Brown's single-domain theorem for a sphere

Below a radius set by the exchange stiffness and the saturation magnetisation, every non-uniform magnetisation pattern in a ferromagnetic sphere has a higher energy than the best uniform one. The proof bounds the magnetostatic energy that a pattern can save and the exchange energy that it must pay. At each "Predict", work out your answer before reading on.

1. Premises

We use SI units. The body is a homogeneous sphere Ω of radius R and volume V = 4πR³/3, alone in non-magnetic space. Its magnetisation is a continuum field M = Ms m, with constant Ms and with |m| = 1 at each point. Any pattern m with a square-integrable gradient is admitted, and no boundary condition is imposed on it. There is no applied field or current, and thermal fluctuations are left out. The energy E is the sum of an exchange, a magnetostatic and a uniaxial anisotropy term:

E_ex = A ∫_Ω |∇m|² dV,
E_d = (μ₀/2) ∫_all |H|² dV,
E_K = K ∫_Ω (1 − m_z²) dV.   (1)

Here A > 0 is the exchange stiffness, K ≥ 0 is the anisotropy constant for an easy axis z, and |∇m|² is the sum of the squared gradients of the three Cartesian components. The label "all" means all space. The field H is produced by M itself: it is minus the gradient of a continuous potential that vanishes at infinity, and ∇·(H + M) = 0, with M = 0 outside.

Define the magnetostatic energy density and the exchange length by

K_d = μ₀Ms²/2,   l_ex = √(A/K_d).   (2)

Angle brackets ⟨ ⟩ denote the average over the sphere. We set K = 0 until section 7.

2. The energy of the uniform state

Predict: a uniform state has no exchange energy. What fraction of K_dV is its magnetostatic energy?

Take a uniform magnetisation Ms a, where the constant vector a may have any length. With θ measured from a, its potential is

W = (Ms|a|/3) r cos θ for r ≤ R,
W = (Ms|a|/3) (R³/r²) cos θ for r ≥ R.

Both pieces satisfy Laplace's equation, and they agree at r = R. The field H_a = −∇W has the radial component −(Ms|a|/3) cos θ just inside and 2(Ms|a|/3) cos θ just outside. The jump equals the radial component of the magnetisation, as the divergence condition requires.

Inside, H_a = −Ms a/3. Outside, |H_a|² = (Ms|a|/3)² (R/r)⁶ (1 + 3cos²θ). The last bracket averages to 2 over directions, and (R/r)⁶ integrates to V over the exterior. Adding the inside and the outside gives

∫_all |H_a|² dV = Ms²|a|²V/9 + 2(Ms²|a|²V/9) = Ms²|a|²V/3.   (3)

For |a| = 1 the energy is therefore, in any direction,

E_u = K_dV/3.   (4)

3. Measuring non-uniformity

Predict: given that |m| = 1, how is the mean square deviation of m from its average related to the length of that average?

Expanding the square gives ⟨|m|²⟩ − 2|⟨m⟩|² + |⟨m⟩|², so

s = ⟨|m − ⟨m⟩|²⟩ = 1 − |⟨m⟩|².   (5)

Thus s lies between 0 and 1. It vanishes if and only if the pattern is uniform, and it equals 1 when the net moment is zero. We now bound both energies in terms of s.

4. How much magnetostatic energy can be saved?

Let H be the field of an arbitrary pattern. We compare it with H_a through the integral of |H − H_a|², which cannot be negative.

The cross term follows from the divergence condition. Integrate (H + M)·∇W by parts over all space. The volume term vanishes because H + M has no divergence. The terms on the sphere's surface cancel because W and the normal component of H + M are continuous. The term at infinity vanishes because W falls as 1/r² and H at least as 1/r³. Hence H + M is orthogonal to H_a, and

∫_all H·H_a dV = −∫_Ω M·H_a dV = (Ms²V/3) a·⟨m⟩.

Expanding the square and using (3),

(μ₀/2) ∫_all |H − H_a|² dV = E_d − (K_dV/3)(2a·⟨m⟩ − |a|²).

Predict: which vector a makes this the strongest lower bound on E_d?

The last bracket equals |⟨m⟩|² − |a − ⟨m⟩|², which is largest for a = ⟨m⟩. With that choice and with (4) and (5),

E_d = E_u − (K_dV/3) s + D,   D ≥ 0.   (6)

Here D is the integral on the left of the previous equation. Since the field depends linearly on the magnetisation, D is the magnetostatic energy of the deviation Ms(m − ⟨m⟩) taken alone. A pattern therefore saves at most (K_dV/3) s.

5. How much exchange energy must be paid?

Each Cartesian component f of m − ⟨m⟩ has zero average. For such a function on a bounded smooth region, Rayleigh's variational principle gives

∫_Ω |∇f|² dV ≥ λ₁ ∫_Ω f² dV,   (7)

where λ₁ is the smallest positive eigenvalue of −∇²f = λf with zero normal derivative at the surface. Equality holds for the corresponding eigenfunctions. The boundary condition arises from the minimisation and does not restrict the functions to which (7) applies. The eigenvalue zero belongs to the constants, and a function of zero average is orthogonal to them.

In a sphere the eigenfunctions are j_n(kr) times a spherical harmonic of degree n, where j_n is a spherical Bessel function. The eigenvalue is λ = k², and the boundary condition reads j_n′(kR) = 0.

Predict: which degree n gives λ₁?

For a radial factor p(r), the ratio of the two integrals in (7) is

∫₀ᴿ [p′² + n(n + 1)p²/r²] r² dr / ∫₀ᴿ p² r² dr.

For n ≥ 1 the average vanishes for any p, and the ratio grows with n. So n = 1 lies below all higher degrees, and it remains to compare it with the non-constant solutions of degree 0. Put x = kR. From j₀ = (sin x)/x and j₁ = (sin x − x cos x)/x² we find

j₀′(x) = −(sin x − x cos x)/x²,
j₁′(x) = g(x)/x³,   g(x) = 2x cos x + (x² − 2) sin x.

The function sin x − x cos x starts at zero and has the derivative x sin x, which is positive between 0 and π. Thus j₀′ has no zero in that interval.

The function g also starts at zero, and its derivative is x² cos x. It rises up to π/2 and then falls to g(π) = −2π. It therefore has a single zero between 0 and π, and solving g = 0 numerically gives

x₁ = 2.0816.

Degree 1 wins, and λ₁ = x₁²/R². Apply (7) to the three components, add, and use (5):

E_ex ≥ A (x₁²/R²) V s.   (8)

6. The theorem

Predict: the cost (8) and the saving in (6) are both proportional to s. At what radius do their coefficients balance?

Adding (6) and (8) and dropping D gives

E − E_u ≥ (A x₁²/R² − K_d/3) V s.

With A = K_d l_ex² this becomes

E − E_u ≥ (K_dV/3)(R_B²/R² − 1) s,   (9)

where

R_B = √3 x₁ l_ex = 3.6054 l_ex.   (10)

For R < R_B the right side of (9) is positive for every non-uniform pattern. The lowest-energy states are then the uniform ones. This is Brown's theorem. No step assumed a small deviation from uniformity, so the comparison covers all admitted patterns.

7. Adding anisotropy

Predict: can K > 0 spoil the result?

It cannot. E_K is non-negative, and it vanishes for m = ±e_z, where e_z is the unit vector along the easy axis. These two states keep the energy E_u, while no pattern has its energy lowered. Inequality (9) stands, and for R < R_B the lowest-energy states are m = ±e_z.

The same argument works at any radius. If m = e_z is a lowest-energy state for some K, raising K adds nothing to its energy and a non-negative amount to that of each rival. Uniaxial anisotropy cannot shrink the range of radii with a uniform lowest-energy state.

8. Can the constant be improved?

Predict: to make (9) tight, a deviation must give equality in (7) and produce no field. What shape does both?

It is a curling of m around the z axis. With polar angle θ and azimuth φ about that axis, take

u = j₁(x₁r/R) sin θ e_φ,   m = εu + √(1 − ε²|u|²) e_z,

where e_φ is the azimuthal unit vector and ε is small. This pattern has |m| = 1. Its energy follows in four steps.

First, ⟨u⟩ = 0 and m_z = 1 − ε²|u|²/2 + O(ε⁴), so (5) gives s = ε²⟨|u|²⟩ + O(ε⁴).

Second, the Cartesian components of u are eigenfunctions with eigenvalue λ₁, and ∇m_z is of order ε². Hence E_ex = A(x₁²/R²)Vε²⟨|u|²⟩ + O(ε⁴).

Third, u is azimuthal and independent of φ. It has no divergence and no component normal to the surface, so it produces no field. The rest of m − ⟨m⟩ is of order ε², which makes D of order ε⁴ in (6).

Fourth, 1 − m_z² = ε²|u|², so E_K = KVε²⟨|u|²⟩.

The sum is

E − E_u = ε²⟨|u|²⟩V (A x₁²/R² − K_d/3 + K) + O(ε⁴).   (11)

Provided that K < K_d/3, the bracket is negative when R exceeds

R_C = R_B/√(1 − 3(K/K_d)).   (12)

A slightly curled pattern then lies below every uniform state. For K = 0 the radii R_C and R_B coincide, so the constant in (10) cannot be raised. For K > 0 the lowest-energy state is uniform below R_B and non-uniform above R_C, and these two arguments leave the interval between them open.

The two bounds (10) and (12) are plotted against K/K_d in units of l_ex, so that no other material parameter enters. The lowest-energy state is uniform below the horizontal line R_B = 3.6054 l_ex and non-uniform above the rising curve R_C. The two meet at K = 0, and the open interval between them is narrow for weak anisotropy but grows without limit as K approaches K_d/3.

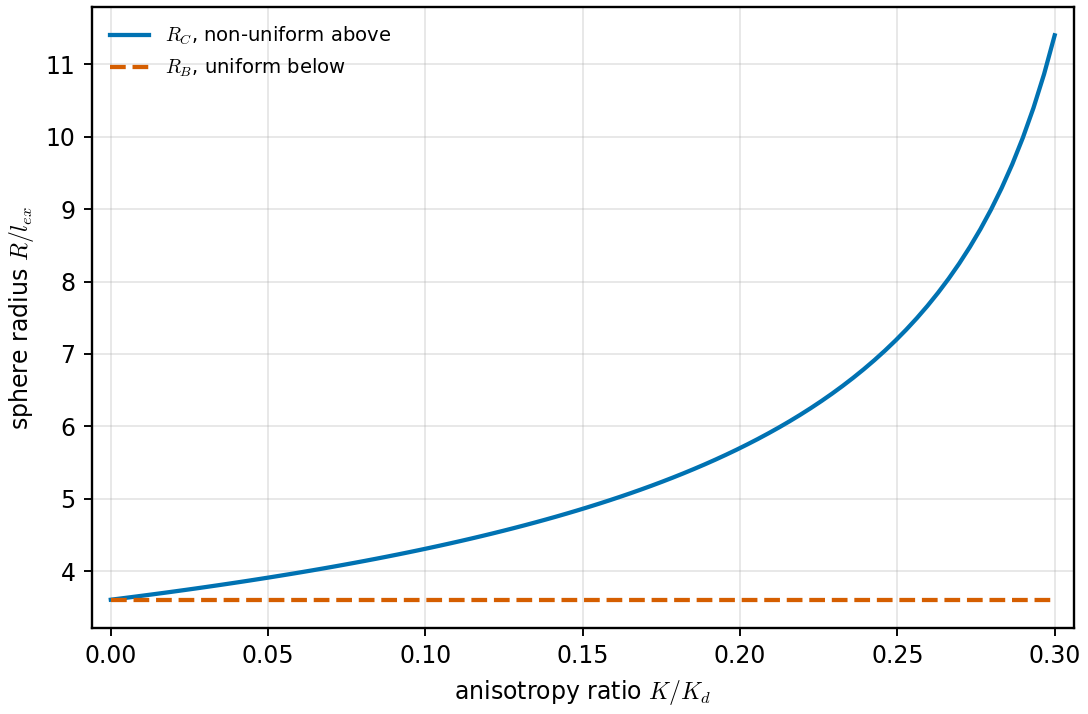

9. Numerical illustration

Take a model of a permalloy sphere with the assumed round parameters A = 10⁻¹¹ J/m, Ms = 8 × 10⁵ A/m and K = 500 J/m³. The results belong to this model. Equations (2), (10) and (12) give

K_d = 4.02 × 10⁵ J/m³,
l_ex = 4.987 nm,
R_B = 17.98 nm,
R_C = 18.01 nm.

The interval left open is 0.034 nm wide.

Predict: is the lowest-energy state uniform at R = 10 nm, and how far above it must a pattern with zero net moment lie?

This radius is below R_B, so the lowest-energy state is uniform along the easy axis. The exchange coefficient A x₁²/R² is 4.33 × 10⁵ J/m³, against the magnetostatic coefficient K_d/3 = 1.34 × 10⁵ J/m³. Setting s = 1 in (9), every pattern with zero net moment lies at least 7.8 eV above the uniform state.